# Pitch limit on the height of tapered silicon fins

Parallel silicon fins of pitch $P$ are etched through a mask whose stripes have width $W$. The trench between two fins therefore has the top opening

$$s=P-W>0 .$$

The depth $z$ is counted downward from the fin top, and $x$ runs across the trench from its left top edge at $x=0$ to its right top edge at $x=s$. The sidewall angle $b$ is measured from the horizontal, with $0<b<\pi/2$, so that the trench narrows downward and the fin widens. The fin height $H$ is the vertical distance from the fin top to the trench bottom. Both walls are straight and, up to Problem 6, equally steep. The mask keeps its width and the fin top is not etched.

## Problem 1. From two rates to a sidewall angle

A halogen plasma lowers the exposed silicon floor at a constant rate $v$. Meanwhile a protective film builds up on each side of the trench. Its exposed face is vertical, starts at the mask edge and moves toward the trench centre at a constant rate $g$, equal at all depths. Silicon under the film is not etched, and the film is finally stripped without loss of silicon. Find the sidewall angle and the width of the slit between the two films.

### Solution

Take a point $x$ in the left half of the trench. The left film reaches it at the time $t_x=x/g$. Until then the silicon at $x$ is exposed and recedes at the rate $v$; afterwards it is protected. Its final depth is therefore

$$z(x)=\int_0^{x/g}v\,dt=\frac{v}{g}\,x .$$

This is a straight wall that starts at the top edge. Its slope is the tangent of the angle from the horizontal:

$$\boxed{\tan b=\frac{v}{g}}$$

The right wall follows by reflection about $x=s/2$. A smaller film growth rate at the same floor rate gives a steeper wall.

At time $t$ the two film faces stand at $x=gt$ and $x=s-gt$. The slit between them has the width

$$f(t)=s-2gt .$$

The exposed floor has this same width, because the film faces are vertical. The slit and the floor thus close together, at the time

$$t_{\rm c}=\frac{s}{2g}.$$

The next problems use the straight walls and the angle $b$. They hold for any process that produces this shape, whether the fins are silicon, germanium or SiGe, since no material constant enters the geometry.

## Problem 2. Floor width and fin base width

The trench has reached the depth $H$ and still has a flat floor. Express the floor width $f$ and the fin base width $B$ through $P$, $W$, $H$ and $b$.

### Solution

Along one wall, a descent by $H$ goes with a horizontal displacement $a$ that satisfies $\tan b=H/a$. Hence

$$a=\frac{H}{\tan b}.$$

The trench loses this width on each of its two sides:

$$f=s-2a=P-W-\frac{2H}{\tan b}.$$

Each fin also has two walls, and it gains the width $a$ at each of them:

$$\boxed{B=W+\frac{2H}{\tan b}}$$

The sum checks the bookkeeping: $f+B=P$. Whatever the trench floor loses, the fin base gains, and one period still fits into the pitch.

The formula for $B$ requires $f\ge0$, or equivalently $B\le P$. A fin base wider than the pitch would overlap its neighbour.

## Problem 3. The greatest fin height

Find the depth at which the trench floor vanishes. Then show that no fin with the same $P$, $W$ and $b$ can be taller, even if a greater depth $H$ is requested.

### Solution

Setting $f=0$ in Problem 2 gives

$$\frac{2H_{\max}}{\tan b}=P-W,$$

and therefore

$$\boxed{H_{\max}=\frac{(P-W)\tan b}{2}}$$

For the second part, write the whole trench profile for a requested depth $H$. At each $x$ the trench ends at the highest of three boundaries, namely the left wall, the right wall and the requested floor:

$$z(x)=\min\{H,\;x\tan b,\;(s-x)\tan b\}.$$

The smaller of two numbers cannot exceed their mean. Applied to the two wall terms, this gives

$$z(x)\le\frac{x\tan b+(s-x)\tan b}{2}=\frac{s\tan b}{2}=H_{\max}.$$

The bound does not depend on $x$, so it holds across the whole trench. At $x=s/2$ the two wall terms are equal and the bound is reached, provided that $H\ge H_{\max}$. The fin height obtained is thus

$$H_{\rm fin}=\min\{H,H_{\max}\}.$$

In the film model of Problem 1 the same limit appears as a limit in time. The floor descends until the slit closes, and its depth is then

$$vt_{\rm c}=\frac{vs}{2g}=\frac{s\tan b}{2}=H_{\max}.$$

Dividing by the opening gives $H_{\max}/s=\tfrac12\tan b$. At a fixed angle, halving the opening halves the greatest height. Shrinking the pitch at constant $W$ lowers the limit by $\tfrac12\tan b$ for each unit of pitch removed.

## Problem 4. How the trench closes

Let $h=H/H_{\max}$ be the fraction of the limiting height, with $0\le h<1$. Express through $h$ the floor width, the ratio of depth to slit width in the film model, and the cross-sectional area of silicon removed from one trench.

### Solution

Since $H=h\,s\tan b/2$, the loss of width is $2H/\tan b=hs$. The floor width becomes

$$f=s(1-h).$$

It falls linearly with depth. In the film model the slit has the same width, so the ratio of silicon depth to slit width is

$$\frac{H}{f}=\frac{\tan b}{2}\,\frac{h}{1-h}.$$

This ratio grows without bound as $h\to1$, although the ratio of depth to top opening, $H/s$, stays below $\tfrac12\tan b$. The two ratios describe different things: $H/s$ the stripped trench, and $H/f$ the slit during etching.

For the removed area, add up horizontal slices. At depth $z$ the trench is $s-2z/\tan b$ wide, so

$$A=\int_0^H\left(s-\frac{2z}{\tan b}\right)dz=sH-\frac{H^2}{\tan b}.$$

At $H=H_{\max}$ this is the area of a triangle of base $s$ and height $H_{\max}$:

$$A_{\max}=\frac{s^2\tan b}{4}.$$

Inserting $H=hH_{\max}$ gives

$$\frac{A}{A_{\max}}=2h-h^2=1-(1-h)^2 .$$

At half the limiting height, three quarters of the limiting area have already been removed. The second half of the descent removes the last quarter, because the floor is then narrower.

## Problem 5. Reserving a floor

A layout requires a trench floor at least $f_{\rm m}$ wide, with $0\le f_{\rm m}<s$. Find the greatest permitted height at a given pitch, the smallest pitch for a given height, and the smallest angle for a given height and pitch.

### Solution

All three answers come from one inequality, $f\ge f_{\rm m}$:

$$P-W-\frac{2H}{\tan b}\ge f_{\rm m}.$$

Solving for the height gives

$$H\le H_{\rm m}=\frac{(P-W-f_{\rm m})\tan b}{2}.$$

Solving for the pitch gives

$$P\ge W+f_{\rm m}+\frac{2H}{\tan b}.$$

The three terms are the fin top, the reserved floor and the horizontal extent of two walls. Solving for the angle gives

$$\tan b\ge\frac{2H}{P-W-f_{\rm m}}.$$

With $f_{\rm m}=0$ the first answer reduces to $H_{\max}$. Reserving a floor costs the height $H_{\max}-H_{\rm m}=\tfrac12f_{\rm m}\tan b$. This cost rises with the wall angle, while the fraction of height lost, $f_{\rm m}/s$, does not depend on the angle.

## Problem 6. Both walls off by the same angle

Both wall angles change together. Find the relative sensitivity of $H_{\max}$ to $b$ and compare it with the sensitivity of the floor width at a fixed height. Which end of a tolerance band $b\pm\delta$, lying inside $(0,\pi/2)$, sets the safe height?

### Solution

At a fixed opening, $\ln H_{\max}=\ln(s/2)+\ln\tan b$. Differentiation, with angles in radians, gives

$$\frac{1}{H_{\max}}\frac{dH_{\max}}{db}=\frac{1}{\sin b\cos b}=\frac{2}{\sin 2b}.$$

This is positive and diverges as $b\to\pi/2$. At a fixed height, the floor width obeys

$$\frac{df}{db}=\frac{d}{db}\left(s-\frac{2H}{\tan b}\right)=\frac{2H}{\sin^2b},$$

which tends to the finite value $2H$ in the same limit. A nearly vertical wall thus makes the height limit sensitive to angle, while the floor of a trench of fixed depth responds by a bounded amount.

Because $H_{\max}$ increases with $b$, the shallow end $b-\delta$ sets the safe height:

$$H_{\rm safe}=\frac{s\tan(b-\delta)}{2}.$$

The second derivative of $\tan b$ is $2\tan b/\cos^2b>0$. The curve is convex, so a rise of the angle by $\delta$ gains more height than a fall by $\delta$ costs. Averaging the two ends would therefore overstate the limit at the nominal angle.

## Problem 7. Walls off by opposite angles

Now the left wall has the angle $b+\delta$ and the right wall $b-\delta$, with $0<b-\delta$ and $b+\delta<\pi/2$. Find the new height limit and the horizontal position of the trench bottom at that limit.

### Solution

At the depth $H$ the left wall has consumed $H\cot(b+\delta)$ of the opening and the right wall $H\cot(b-\delta)$. The floor vanishes when the sum equals $s$:

$$H_\delta=\frac{s}{\cot(b+\delta)+\cot(b-\delta)} .$$

The identity $\cot\alpha+\cot\beta=\sin(\alpha+\beta)/(\sin\alpha\sin\beta)$ turns this into

$$H_\delta=\frac{s\,\sin(b+\delta)\sin(b-\delta)}{\sin2b}.$$

Using $\sin(b+\delta)\sin(b-\delta)=\sin^2b-\sin^2\delta$ and $\sin2b=2\sin b\cos b$,

$$H_\delta=\frac{s\tan b}{2}-\frac{s\sin^2\delta}{\sin2b}.$$

The first term is the symmetric limit. The loss is of second order in $\delta$, because the first-order effects of the two walls cancel.

The bottom lies at $x_\delta=H_\delta\cot(b+\delta)$. Inserting the product form of $H_\delta$ gives

$$x_\delta=\frac{s\sin(b-\delta)\cos(b+\delta)}{\sin2b}
=\frac{s}{2}\left(1-\frac{\sin2\delta}{\sin2b}\right).$$

The bottom moves from the centre toward the steeper wall, and this shift is of first order in $\delta$. Opposite angle errors therefore show up in the position of the bottom at lower order than in its depth.

## Problem 8. A shallow isolation trench

A shallow isolation trench is 100 nm wide at its top and has sidewalls at 84° from the horizontal. It separates silicon stripes with a top width of 60 nm, and the planned depth is 300 nm. The floor must be at least 20 nm wide. Find the depth limit, the profile at the planned depth, and the effect of an angle error of 1°. For the film model, take an assumed floor rate of 3 nm/s and find the etch time and the closing time.

### Solution

**Limit.** The pitch is the sum of stripe and opening, $P=$ 160 nm. With $P-W=$ 100 nm, Problem 3 gives

$$H_{\max}=\frac{(P-W)\tan b}{2},$$

which is **476 nm**. The planned depth is below this limit, at the fraction $h=$ 0.631, so a flat floor remains.

**Profile.** Problem 2 gives a floor 36.9 nm wide and a stripe base 123 nm wide. Together they fill the pitch. The floor meets the requirement. By Problem 5, the requirement would permit a depth of up to 381 nm. The following table collects the geometry at four depths.

| Case | Depth (nm) | Floor width (nm) | Stripe base width (nm) |
|---|---:|---:|---:|
| Half the planned depth | 150 | 68.5 | 91.5 |
| Planned depth | 300 | 36.9 | 123 |
| Reserved floor reached | 381 | 20 | 140 |
| Floor vanishes | 476 | 0 | 160 |

**Equal angle errors.** If both walls are shallower by 1°, the limit falls to 407 nm. If both are steeper by the same amount, it rises to 572 nm. The gain exceeds the loss, as the convexity in Problem 6 requires. At the planned depth and the shallower angle, the floor is 26.3 nm wide and still meets the requirement. The smallest angle that does so is 82.4°.

The effect of equal angle errors on the depth limit is plotted as $H_{\max}$ against the common wall angle, together with the depth $H_{\rm m}$ at which the reserved floor is reached, for a top opening of 100 nm and a reserved floor of 20 nm. Both curves steepen as the walls approach the vertical, so a given angle error changes the limit more there. The curve of $H_{\rm m}$ crosses the planned depth at the smallest permitted angle, 82.4°.

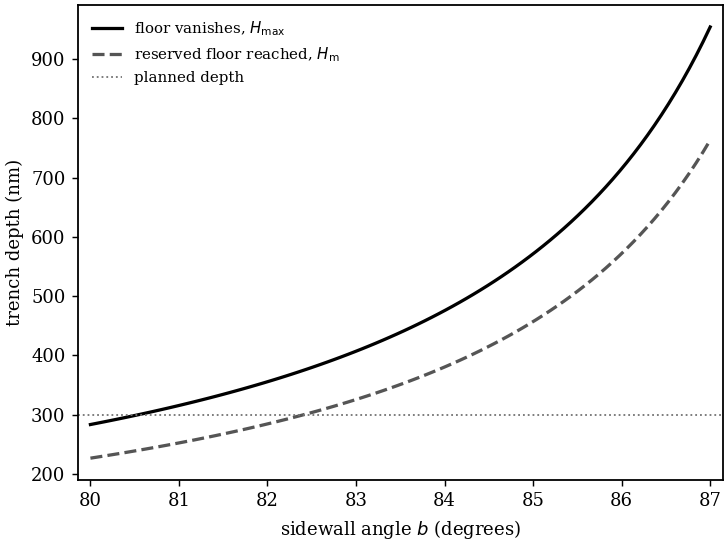

**Opposite angle errors.** If one wall is steeper and the other shallower by 1°, Problem 7 gives a loss of 0.146 nm in the depth limit. The bottom at that limit moves sideways by 8.39 nm, which is more than the loss of depth.

**Etch time in the film model.** The film face must advance at $g=v/\tan b=$ 0.315 nm/s to give the stated wall angle. The planned depth is reached after 100 s, and the slit would close after 159 s. At the planned depth the ratio of silicon depth to slit width is 8.12, compared with 3 for depth to top opening.

The trench can thus be etched to its planned depth with the required floor. With the same top opening and wall angle, a request for more than 476 nm would end in a V-shaped bottom at that depth.